LINE-EDGE ROUGHNESS FROM BREAKDOWN TIMES: AN INVERSE PROBLEM IN THE E-MODEL

1. The data and the question

Two parallel metal lines are held at a constant voltage V until the dielectric between them breaks down. We compare two kinds of test structure with the same length, the same dielectric and the same mean spacing s = 70 nm. In the smooth reference the spacing is s everywhere. In the rough structure it varies along the line with an unknown standard deviation σ.

The dielectric is a model system that stands for dense SiCOH. The readings below were made for this exercise and rounded as data are, so the parameters inferred from them belong to the model and not to a real material.

The stress voltages V₁ = 28 V and V₂ = 35 V give nominal fields E = V/s of E₁ = 4.0 MV/cm and E₂ = 5.0 MV/cm. Their ratio is k = V₂/V₁ = 1.25. We write t63 for the time by which the fraction 1 − 1/e of a batch has failed, and t10 for the time by which the fraction p = 0.1 has failed.

Reading   Structure   Voltage   Quantity   Time
t₁        smooth      V₁        t63        24000 s
t₂        smooth      V₁        t10        7700 s
t₃        smooth      V₂        t63        450 s
t₄        rough       V₁        t63        15000 s
t₅        rough       V₂        t63        210 s

Each reading comes from a separate batch, and each ln tᵢ has an independent standard error ε = 0.05. The common spacing s has a standard error of 1 nm. The difference Δ between the mean spacings of the rough and the smooth structure is zero with a standard error of 0.3 nm. These two errors are independent of each other and of the timing errors, and the voltages are taken as free of error.

The task is to find the field acceleration γ, the Weibull slope B and the roughness σ, each with its error. We use the first four readings for this and keep the fifth as a check.

2. The forward model

The model rests on five premises.

(a) A structure consists of N segments of equal length. Each has a uniform spacing x = s + δ and a field V/x. In the rough structure the deviations δ are independent Gaussian variables with mean zero and standard deviation σ.

(b) A segment survives to time t with probability exp[−(t/η)^B]. Its characteristic life follows the E-model, η = τ exp(−γV/x). The constants τ, γ and B are the same in all segments of both structures.

(c) Segments fail independently, and the structure fails with its first segment.

(d) The deviations are small enough for V/x to be replaced by its expansion to first order in δ.

(e) N is large enough for a sum over segments to be replaced by N times the mean. We assume N = 100000 where a value is needed.

Section 6 examines (d) and (e) with the inferred parameters.

By (b) and (c) the survival probability of a structure is the product over its segments j:

S(t) = exp[−t^B Σⱼ ηⱼ^(−B)] = exp[−(t/t63)^B],  with  t63^(−B) = Σⱼ ηⱼ^(−B).   (1)

The structure therefore has a Weibull distribution with the same slope B as one segment, whatever the spacings are. For the smooth reference all N terms are equal, and

t63(smooth) = τ N^(−1/B) exp(−γE).   (2)

For the rough structure premise (d) gives

γV/x ≈ γE − gδ,  with  g = γV/s² = γE/s.   (3)

Thus g is the change of ln η per unit change of spacing. Each term of the sum in (1) is its smooth value multiplied by the weight exp(−Bgδ). By (e) we need the mean of this weight, written ⟨exp(−Bgδ)⟩. Completing the square in the Gaussian integral,

−Bgδ − δ²/(2σ²) = −(δ + Bgσ²)²/(2σ²) + B²g²σ²/2,

leaves a shifted Gaussian of unchanged width, so that

⟨exp(−Bgδ)⟩ = exp(B²g²σ²/2).   (4)

The sum in (1) is larger than for the reference by this factor. Raising it to the power −1/B gives the lifetime ratio

t63(rough)/t63(smooth) = exp(−D),  with  D = Bg²σ²/2.   (5)

We call D the logarithmic loss. It is positive for any σ > 0, although the mean spacing is unchanged: a narrowing raises the weight by more than an equal widening lowers it. Both τ and N cancel from the ratio.

3. Inverting the model

Equation (5) contains the three unknowns in the single combination Bγ²σ², so one lifetime ratio cannot separate them. The reference readings supply B and γ. Form three logarithmic ratios, with D from here on meaning the loss at V₁:

P = ln(t₁/t₂) = 1.14
Q = ln(t₁/t₃) = 3.98
D = ln(t₁/t₄) = 0.470

Weibull slope. Setting S = 1 − p in (1) gives (t₂/t₁)^B = −ln(1 − p). With w = −ln[−ln(1 − p)] = 2.25,

B = w/P = 1.98.   (6)

Field acceleration. Equation (2) at the two fields gives Q = γ(E₂ − E₁), so

γ = Q/(E₂ − E₁) = 3.98 cm/MV.   (7)

At V₁ this makes γE₁ = 15.9 and g = 0.227 per nm.

Roughness. The rough structure keeps the fraction t₄/t₁ = 0.625 of the reference life. Solving (5) for σ and inserting (6) and (7) gives

σ = (1/g) √(2D/B) = s (k − 1) √(2DP/w) / Q = 3.03 nm.   (8)

This is the roughness of the spacing. If the two facing edges vary independently and equally, their variances add, and each edge has a standard deviation σ/√2 = 2.14 nm.

The parameters also locate the failures. By (b) the failure rates of all segments have the same time dependence, so the chance that a given segment fails first is proportional to its weight. The failing segments then follow the shifted Gaussian found above. Their mean spacing lies below s by Bgσ² = 4.14 nm.

4. How the errors carry through

We propagate errors to first order and write u(y) for the standard error of y. Each of P, Q and D is a difference of two independent logarithms and has the error √2 ε = 0.071. From (6) and (7), the timing errors give

u(B)/B = √2 ε/P = 6.2 %,
u(γ)/γ = √2 ε/Q = 1.8 %.

For σ the three ratios cannot be treated as independent, because all contain t₁. The logarithmic differential of (8) at fixed s is

d ln σ = dD/(2D) + dP/(2P) − dQ/Q.

Inserting dP = d ln t₁ − d ln t₂, and likewise for Q and D, turns this into d ln σ = Σᵢ cᵢ d ln tᵢ with

c₁ = 1/(2D) + 1/(2P) − 1/Q = 1.25
c₂ = −1/(2P) = −0.440
c₃ = 1/Q = 0.251
c₄ = −1/(2D) = −1.06

The four coefficients sum to zero, so a clock that scales all times by one factor leaves σ unchanged. The errors of the ln tᵢ are independent, and their contributions add in quadrature:

u(σ)/σ = ε √(c₁² + c₂² + c₃² + c₄²) = 8.6 %.   (9)

This is 0.26 nm. Readings t₁ and t₄ supply 91 % of the variance, so an improvement of this pair reduces (9) more than the same improvement of t₂ and t₃.

Since D is proportional to σ², the coefficient c₄ grows as 1/σ² when the roughness decreases. Let a loss count as detected when it exceeds twice its standard error. With timing errors alone and Δ taken as exactly zero, the smallest detectable roughness at V₁ is σ √(2√2 ε/D) = 1.7 nm.

The spacing enters in two ways. First, at fixed voltages and times, (7) and (8) make both γ and σ proportional to s, while B does not contain s. The error of the common spacing therefore contributes 1.4 % to each of γ and σ.

Second, let the mean spacing of the rough structure be s + Δ. The deviations δ then have the mean Δ, which multiplies (4) by exp(−BgΔ). The measured loss becomes

D = C − gΔ,  with  C = Bg²σ²/2.   (10)

The roughness must now be calculated from C = D + gΔ. Near Δ = 0 this gives d ln σ = g dΔ/(2D), and the stated error of Δ contributes 7.3 % to σ. Adding the timing, common-spacing and offset contributions in quadrature gives u(σ)/σ = 11 %.

5. What the fifth reading tests

Because g is proportional to V, equation (5) predicts the loss k²D = 0.734 at V₂. This corresponds to a time t₃ exp(−k²D) = 216 s, against the reading of 210 s. The measured loss is D′ = ln(t₃/t₅) = 0.762. D and D′ share no reading, so their errors are independent, and the residual D′ − k²D has the error ε √[2(1 + k⁴)]:

D′ − k²D = 0.03 ± 0.13.

The residual is smaller than its standard error, and the fifth reading is consistent with the model.

This agreement does not establish that roughness causes the loss. By (10), a structure with no roughness and an offset Δ = −D/g = −2.07 nm would give the same t₄. The two causes differ in their voltage dependence, since the offset term grows as V and the roughness term as V². At the second voltage D′ = k²C − kgΔ, with g still taken at V₁. Eliminating Δ between this and (10) gives

C = (D′ − kD)/[k(k − 1)],  u(C) = ε √[2(1 + k²)]/[k(k − 1)].   (11)

The result is C = 0.56 ± 0.36, less than two standard errors from zero. The breakdown times by themselves thus fail our criterion for detecting roughness once Δ is left free. The precision found in section 4 rests on the separate knowledge of Δ.

6. Checking premises (d) and (e)

Number of segments. Applying (4) with 2B in place of B gives the mean square of the weight. Its variance divided by its squared mean is then exp(B²g²σ²) − 1 = exp(2BD) − 1. A sum of N independent weights has a relative variance N times smaller. As t63 is proportional to the power −1/B of that sum, its relative scatter from one rough structure to the next is, to first order,

(1/B) √{[exp(2BD) − 1]/N}.

With the assumed N this is 0.37 % at V₁ and, with k²D in place of D, 0.66 % at V₂. Both are below a fifth of ε.

Linearisation. The values of B and γ come from the smooth reference and do not depend on (d), but σ does. Put ξ = δ/s, r = σ/s and a = BγE₁ = 31.5. The unexpanded weight is exp{a[1/(1 + ξ) − 1]}, which to second order in the exponent is exp(−aξ + aξ²).

The new term combines with the Gaussian exponent −ξ²/(2r²). For 2ar² < 1 it replaces the variance r² by r²/(1 − 2ar²) and multiplies the integral by (1 − 2ar²)^(−1/2). Completing the square as before gives

BD = a²r²/[2(1 − 2ar²)] − ½ ln(1 − 2ar²).   (12)

Dropping 2ar² against 1 recovers (5). Both changes raise the loss at a given σ, so (8) returns a larger roughness than (12) does. At the estimate (8), 2ar² = 0.12. Solving (12) numerically for the measured D gives σ = 2.79 nm.

The mean of the unexpanded weight over a full Gaussian diverges, because the Gaussian density is not zero at x = 0 and exp(BγV/x) is not integrable as x approaches zero from above. We therefore cut the Gaussian at an assumed ±6σ and renormalise it. Setting the mean weight equal to exp(BD) and solving by numerical integration gives σ = 2.77 nm.

The linearised estimate lies 0.26 nm above this value, a shift about as large as the timing error (9). The shift is systematic, so more precise readings would not remove it.

Which roughness does each form of the model need to produce the measured loss? The plot shows D at V₁ against σ from (5), from (12) and from the unexpanded weight with the cut Gaussian, for s = 70 nm, Δ = 0 and the inferred B and γ. The linearised curve lies lowest and reaches the measured D = 0.470 only at σ = 3.03 nm, while the other two stay close together and reach it at 2.79 nm and 2.77 nm, so the second-order term accounts for most of the shift.

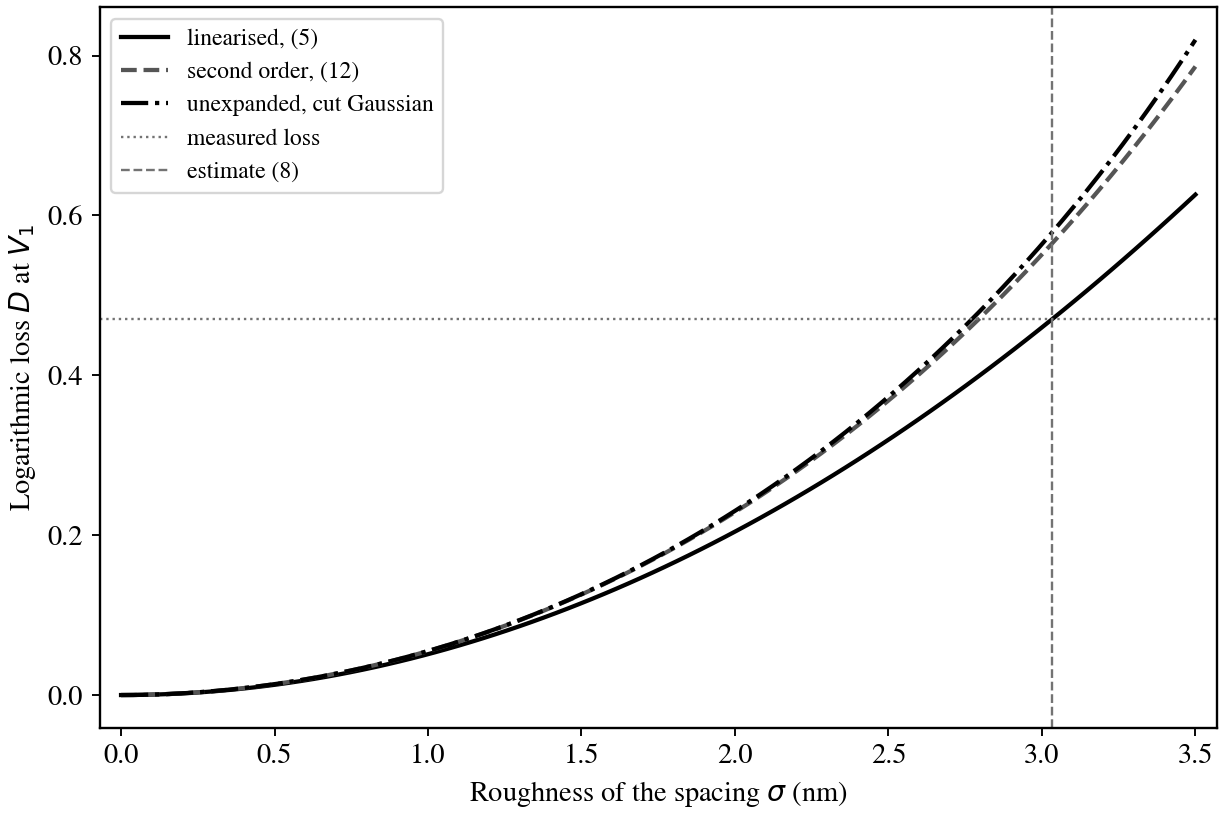

7. The inferred parameters

With the timing and spacing errors combined, the linearised model gives

B = 1.98 ± 0.12
γ = 3.98 ± 0.09 cm/MV
σ = 3.03 ± 0.34 nm

With the unexpanded field and the cut Gaussian, B and γ stay the same and the central value of σ becomes 2.77 nm. In either form, and with equal mean spacings, the roughness accounts for a loss of 37.5 % of the reference life at 4.0 MV/cm.